# Fat-band weights and the spilling parameter

**Conventions.** I work in a periodic crystal of $N$ cells and leave spin out. An orbital $a$ in cell $\mathbf R$, centred at $\mathbf R+\boldsymbol\tau_a$, is normalised and gives the Bloch sum

$$|a\mathbf k\rangle=\frac1{\sqrt N}\sum_{\mathbf R}e^{i\mathbf k\cdot(\mathbf R+\boldsymbol\tau_a)}|a\mathbf R\rangle .$$

The band states $|n\mathbf k\rangle$ are orthonormal. At each $\mathbf k$ I assume that the Bloch sums are linearly independent, so the overlap matrix $S_{ab}(\mathbf k)=\langle a\mathbf k|b\mathbf k\rangle$ is positive definite and has an inverse. Translation symmetry makes Bloch functions of different $\mathbf k$ orthogonal, so I can treat each $\mathbf k$ by itself.

## Problem 1: the projector for overlapping orbitals

*Which combination of the Bloch sums lies closest to a given band state, and which operator produces it?*

**Solution.** I collect the overlaps in a column $f$ with $f_a=\langle a\mathbf k|n\mathbf k\rangle$ and try the combination $\sum_a c_a|a\mathbf k\rangle$. Its squared distance from the band state is

$$\Big\|\,|n\mathbf k\rangle-\sum_a c_a|a\mathbf k\rangle\Big\|^2=1-c^\dagger f-f^\dagger c+c^\dagger Sc .$$

Completing the square gives

$$1-f^\dagger S^{-1}f+(c-S^{-1}f)^\dagger S\,(c-S^{-1}f).$$

Since $S$ is positive definite, the last term vanishes at $c=S^{-1}f$ and is positive for any other $c$. The closest combination is therefore $P(\mathbf k)|n\mathbf k\rangle$ with

$$P(\mathbf k)=\sum_{ab}|a\mathbf k\rangle\,(S^{-1})_{ab}\,\langle b\mathbf k| .$$

I check that this is an orthogonal projector. It is Hermitian because $S^{-1}$ is. In the product $P^2$ the inner overlaps form $S^{-1}SS^{-1}=S^{-1}$, so $P^2=P$. Acting on a basis function it gives $P|c\mathbf k\rangle=\sum_a|a\mathbf k\rangle(S^{-1}S)_{ac}=|c\mathbf k\rangle$, so it leaves the whole span of the basis unchanged.

The smallest squared distance is

$$1-f^\dagger S^{-1}f=\langle n\mathbf k|1-P|n\mathbf k\rangle .$$

## Problem 2: the spilling parameter and its bounds

*I average the lost part of the norm over $N_k$ wave vectors and $N_b$ bands. Between which values does the average lie, and does it depend on how the bands are mixed?*

**Solution.** The spilling parameter is

$$\zeta=\frac1{N_kN_b}\sum_{n\mathbf k}\langle n\mathbf k|1-P(\mathbf k)|n\mathbf k\rangle .$$

Because $1-P$ is also an orthogonal projector, each term equals $\|(1-P)|n\mathbf k\rangle\|^2\ge0$. Because $\langle n\mathbf k|P|n\mathbf k\rangle=\|P|n\mathbf k\rangle\|^2\ge0$ as well, each term is at most 1. Hence

$$0\le\zeta\le1 .$$

The value 0 means that every chosen band state lies in the span of the orbitals. The value 1 means that every one of them is orthogonal to that span.

Now let $Q(\mathbf k)=\sum_n|n\mathbf k\rangle\langle n\mathbf k|$ run over the chosen bands. Then

$$\zeta=1-\frac1{N_kN_b}\sum_{\mathbf k}\mathrm{Tr}\,[P(\mathbf k)Q(\mathbf k)] .$$

A unitary mixing of the chosen bands at fixed $\mathbf k$ leaves $Q$ unchanged, and so it leaves $\zeta$ unchanged. I can therefore use any orthonormal set that spans the same bands.

The trace form also gives a lower bound by counting. With $m$ orbitals per cell, $\mathrm{Tr}\,P=m$, and $\mathrm{Tr}\,[P(1-Q)]=\mathrm{Tr}\,[(1-Q)P(1-Q)]\ge0$. So $\mathrm{Tr}\,[PQ]\le m$, and

$$\zeta\ge1-\frac m{N_b}.$$

This says something when $m<N_b$: too few orbitals must spill, whatever their shape.

## Problem 3: adding an orbital

*I keep the bands and the $\mathbf k$ points fixed and add one orbital, with Bloch sum $|c\mathbf k\rangle$. How does the spilling change?*

**Solution.** The old span already contains $P|c\mathbf k\rangle$. What is new is the remainder

$$|r\rangle=(1-P)|c\mathbf k\rangle ,\qquad \langle r|r\rangle=\langle c\mathbf k|c\mathbf k\rangle-\langle c\mathbf k|P|c\mathbf k\rangle .$$

Linear independence of the enlarged basis makes $|r\rangle$ nonzero. The new span is the old one plus the direction of $|r\rangle$, and the two are orthogonal. The new projector is therefore

$$P'=P+\frac{|r\rangle\langle r|}{\langle r|r\rangle}.$$

For each band state I get

$$\langle n\mathbf k|1-P'|n\mathbf k\rangle=\langle n\mathbf k|1-P|n\mathbf k\rangle-\frac{|\langle r|n\mathbf k\rangle|^2}{\langle r|r\rangle}.$$

The subtracted term is not negative, so no state spills more than before, and the average cannot increase. It stays the same if and only if $|r\rangle$ is orthogonal to every chosen band state at every chosen $\mathbf k$. Several orbitals can be added one after the other, so the statement holds for any enlargement of the basis.

## Problem 4: weights that add up

*A fat-band plot assigns each band state a weight for each orbital. How can I choose weights whose sum is the projected norm?*

**Solution.** I first make the basis orthonormal. Let $X$ be a square matrix with $X^\dagger SX=1$, and define

$$|\tilde a\mathbf k\rangle=\sum_b|b\mathbf k\rangle X_{ba},\qquad w_{a,n\mathbf k}=|\langle\tilde a\mathbf k|n\mathbf k\rangle|^2 .$$

The amplitudes are the entries of $X^\dagger f$. From $X^\dagger SX=1$ it follows that $S^{-1}=XX^\dagger$, so

$$\sum_aw_{a,n\mathbf k}=f^\dagger XX^\dagger f=f^\dagger S^{-1}f=\langle n\mathbf k|P|n\mathbf k\rangle .$$

Löwdin's choice is $X=S^{-1/2}$. Any other admissible choice is $S^{-1/2}U$ with $U$ unitary. It can redistribute the individual weights, but it leaves their sum alone.

Two orbitals with a real overlap $\sigma$, $|\sigma|<1$, and real amplitudes $f_1,f_2$ show what the orthogonalisation does. Here

$$S^{-1/2}=\begin{pmatrix}p&q\\q&p\end{pmatrix},\qquad p,q=\frac12\left(\frac1{\sqrt{1+\sigma}}\pm\frac1{\sqrt{1-\sigma}}\right),$$

with the upper sign for $p$, and the weights add up to

$$w_1+w_2=\frac{f_1^2+f_2^2-2\sigma f_1f_2}{1-\sigma^2}.$$

For $f_1=f_2=f$ this is $2f^2/(1+\sigma)$. The raw squares would give $2f^2$, which for $\sigma>0$ counts the shared region more than once.

## Problem 5: a silicon-like model in an sp³ basis

*I take a model of the four valence bands of silicon, with two atoms A and C per cell in the diamond structure. Each atom carries one s and three p orbitals. What is the spilling of the valence bands?*

**Model.** The vectors from an A atom to its four C neighbours are, with cubic lattice constant $a_0$,

$$\mathbf d_1=\tfrac{a_0}4(1,1,1),\quad \mathbf d_2=\tfrac{a_0}4(1,-1,-1),\quad \mathbf d_3=\tfrac{a_0}4(-1,1,-1),\quad \mathbf d_4=\tfrac{a_0}4(-1,-1,1).$$

On each atom I combine the s and p orbitals into four orthonormal sp³ hybrids, one along each bond. This is a unitary change of basis, so it does not affect $P$. My assumptions are:

- The two hybrids that point at each other along a bond overlap by $\sigma$. All other hybrids on different atoms are orthogonal.
- The valence bands are spanned by one real bond function per bond. These functions are orthonormal, centred on the bonds, and carried into one another by the crystal symmetry.
- A bond function overlaps by $t$ with each of the two hybrids along its own bond, and by $u$ with each of the other six hybrids on its two end atoms. It is orthogonal to the hybrids on all other atoms.

The assumed values are $\sigma=$ 0.6, $t=$ 0.86 and $u=$ 0.005. The numbers below belong to this model.

**Solution.** I write $\theta_i=\mathbf k\cdot\mathbf d_i$ and $\tau_{ij}=t$ for $i=j$, $\tau_{ij}=u$ otherwise. With the phase convention above, the overlaps between hybrid sums are

$$\langle \mathrm A i\,\mathbf k|\mathrm C j\,\mathbf k\rangle=\sigma e^{i\theta_i}\delta_{ij},$$

and the overlaps of the hybrid sums with the bond sum $|j\mathbf k\rangle$ are

$$M_{\mathrm Ai,j}=\tau_{ij}e^{i\theta_j/2},\qquad M_{\mathrm Ci,j}=\tau_{ij}e^{-i\theta_j/2}.$$

The matrix $S$ splits into one block per bond direction, with inverse

$$\begin{pmatrix}1&\sigma e^{i\theta_i}\\ \sigma e^{-i\theta_i}&1\end{pmatrix}^{-1}=\frac1{1-\sigma^2}\begin{pmatrix}1&-\sigma e^{i\theta_i}\\-\sigma e^{-i\theta_i}&1\end{pmatrix}.$$

Block $i$ then contributes to the projected norm of bond sum $j$ the amount

$$\frac{2\tau_{ij}^2}{1-\sigma^2}\,[1-\sigma\cos(\theta_i-\theta_j)] .$$

For $i=j$ this is $2t^2/(1+\sigma)$. Summing over all $i$ and $j$ gives

$$\mathrm{Tr}\,[P(\mathbf k)Q(\mathbf k)]=\frac{8t^2}{1+\sigma}+\frac{2u^2}{1-\sigma^2}\sum_{i\ne j}[1-\sigma\cos(\theta_i-\theta_j)] .$$

Here I used Problem 2, which allows me to replace the band states by the bond sums. For $i\neq j$ the difference $\mathbf d_i-\mathbf d_j$ is a nonzero lattice vector, so the cosine averages to zero over the Brillouin zone. Twelve ordered pairs remain. Dividing by four bands, I find

$$\boxed{\;\zeta_{sp^3}=1-\frac{2t^2}{1+\sigma}-\frac{6u^2}{1-\sigma^2}\;}$$

With the assumed overlaps, $\zeta_{sp^3}=$ 0.0753.

**Can these overlaps occur together?** The bond sums can be orthonormal if no normalised combination of them has a projected norm above 1. For a unit column $c$, I split $Mc$ into its $t$ part and its $u$ part.

- In each block the $t$ part is an eigenvector of $S$ with eigenvalue $1+\sigma$, so its contribution to $\|S^{-1/2}Mc\|$ is $t\sqrt{2/(1+\sigma)}$.
- The four-by-four matrix with zeros on the diagonal and ones elsewhere has eigenvalues $3,-1,-1,-1$. The $u$ part therefore has length at most $3u\sqrt2$. The smallest eigenvalue of $S$ is $1-\sigma$, so the contribution is at most $3u\sqrt{2/(1-\sigma)}$.

The triangle inequality bounds the norm by the sum of the two, which is 0.9951 for the assumed values. This is below 1 at every $\mathbf k$. The matrix $1-M^\dagger S^{-1}M$ is then positive definite, and components outside the sp³ space with this overlap matrix complete the bond sums to an orthonormal set.

## Problem 6: fat bands at Γ

*How much s and p weight do the valence states of the model carry at $\mathbf k=0$?*

**Solution.** At Γ the symmetry operations that fix an A atom permute the four bond sums. This representation contains a singlet and a triplet, once each. A Hamiltonian with the crystal symmetry therefore has as its valence states

$$|1\rangle=\tfrac12(1,1,1,1),\qquad |x\rangle=\tfrac12(1,1,-1,-1),$$

written as coefficients of the bond sums, together with the two partners $|y\rangle$ and $|z\rangle$ of $|x\rangle$.

**Singlet.** The s orbital is half the sum of the four hybrids on its atom. Its overlap with $|1\rangle$ is

$$\tfrac12\cdot4\cdot\tfrac12(t+3u)=t+3u$$

on both atoms. The two s sums overlap by $\sigma$ at Γ. The p overlaps cancel, because each p orbital contains two hybrids with a plus sign and two with a minus sign. Problem 4 gives

$$w_s=\frac{2(t+3u)^2}{1+\sigma},\qquad w_p=0 .$$

**Triplet.** For $|x\rangle$ the s overlaps cancel. The hybrids on C point opposite to those on A, so the $p_x$ overlaps are $t-u$ on A and $-(t-u)$ on C. For the same reason the two $p_x$ sums overlap by $-\sigma$. The two signs compensate in the formula of Problem 4:

$$w_p=\frac{2(t-u)^2(1-\sigma)}{1-\sigma^2}=\frac{2(t-u)^2}{1+\sigma},\qquad w_s=0 .$$

By symmetry $|y\rangle$ and $|z\rangle$ have the same total p weight. At Γ the s and p sums do not overlap with each other, so Löwdin orthogonalisation keeps the two characters apart.

| State at Γ | s weight | p weight | Spilled part |
|---|---|---|---|
| singlet | 0.957 | 0 | 0.0430 |
| each triplet state | 0 | 0.914 | 0.0862 |

The singlet is captured more fully than the triplet. Its raw squared overlaps add up to $2(t+3u)^2=$ 1.53. That exceeds 1, so the raw squares cannot be read as parts of a normalised state.

## Problem 7: from s to sp³

*I remove the p orbitals and keep the two s orbitals per cell. How large is the spilling then, and what does restoring the p orbitals gain?*

**Solution.** The s sums on A and C overlap by $\sigma g$, with

$$g(\mathbf k)=\frac14\sum_ie^{i\theta_i}.$$

Their overlaps with bond sum $j$ are $\tfrac12(t+3u)e^{\pm i\theta_j/2}$, with the plus sign for A. Inverting the two-by-two overlap matrix and summing over the four bonds, where $\sum_je^{-i\theta_j}=4g^*$, I get

$$\mathrm{Tr}\,[P_s(\mathbf k)Q(\mathbf k)]=2(t+3u)^2\,\frac{1-\sigma|g|^2}{1-\sigma^2|g|^2}.$$

I average on the $2\times2\times2$ mesh whose points are sums of halves of the primitive reciprocal vectors. It contains Γ once, three X points and four L points. The phases follow from the $\mathbf d_i$:

| Point | Count | $\theta_1,\theta_2,\theta_3,\theta_4$ | $\lvert g\rvert^2$ | $\sum_{i\ne j}\cos(\theta_i-\theta_j)$ |
|---|---|---|---|---|
| Γ | 1 | $0,0,0,0$ | 1 | 12 |
| X | 3 | $\frac\pi2,\frac\pi2,-\frac\pi2,-\frac\pi2$ | 0 | −4 |
| L | 4 | $\frac{3\pi}4,-\frac\pi4,-\frac\pi4,-\frac\pi4$ | $\frac14$ | 0 |

The last column, weighted by the counts, sums to $12-12+0=0$. On this mesh the sp³ spilling therefore equals its zone average from Problem 5, and I can compare the two bases on the same $\mathbf k$ points. For the s basis

$$\zeta_s=1-\frac{(t+3u)^2}{16}\left[\frac1{1+\sigma}+3+4\,\frac{1-\sigma/4}{1-\sigma^2/4}\right].$$

| Basis | Orbitals per cell | Spilling on the mesh |
|---|---|---|
| s | 2 | 0.648 |
| sp³ | 8 | 0.0753 |

The s value respects the counting bound of Problem 2: two orbitals for four bands force $\zeta_s\ge\frac12$. Restoring the six p orbitals lowers the spilling by 0.572, in the direction that Problem 3 requires. In the full sp³ basis, the orthogonalised fat-band weights of a valence state add up on average to $1-\zeta_{sp^3}=$ 0.925.

Where between Γ and X do the s orbitals miss most of the valence bands, and do the p orbitals help everywhere on this line? The figure shows the spilling at each $\mathbf k$, averaged over the four bands, for $\sigma=$ 0.6, $t=$ 0.86 and $u=$ 0.005. In the s basis it is largest at Γ, with 0.761, and falls to 0.617 at X, always above the counting bound, while in the sp³ basis it is much lower all along the line and almost constant.

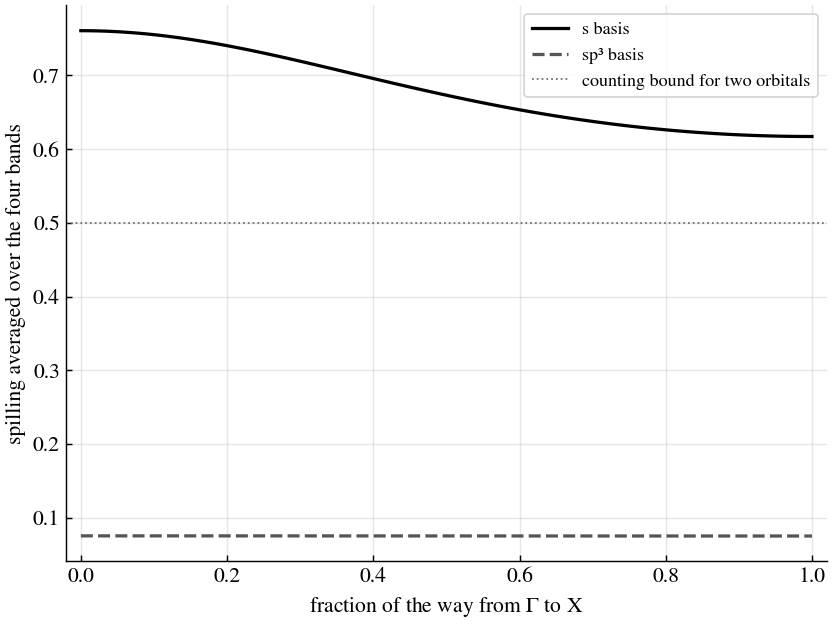

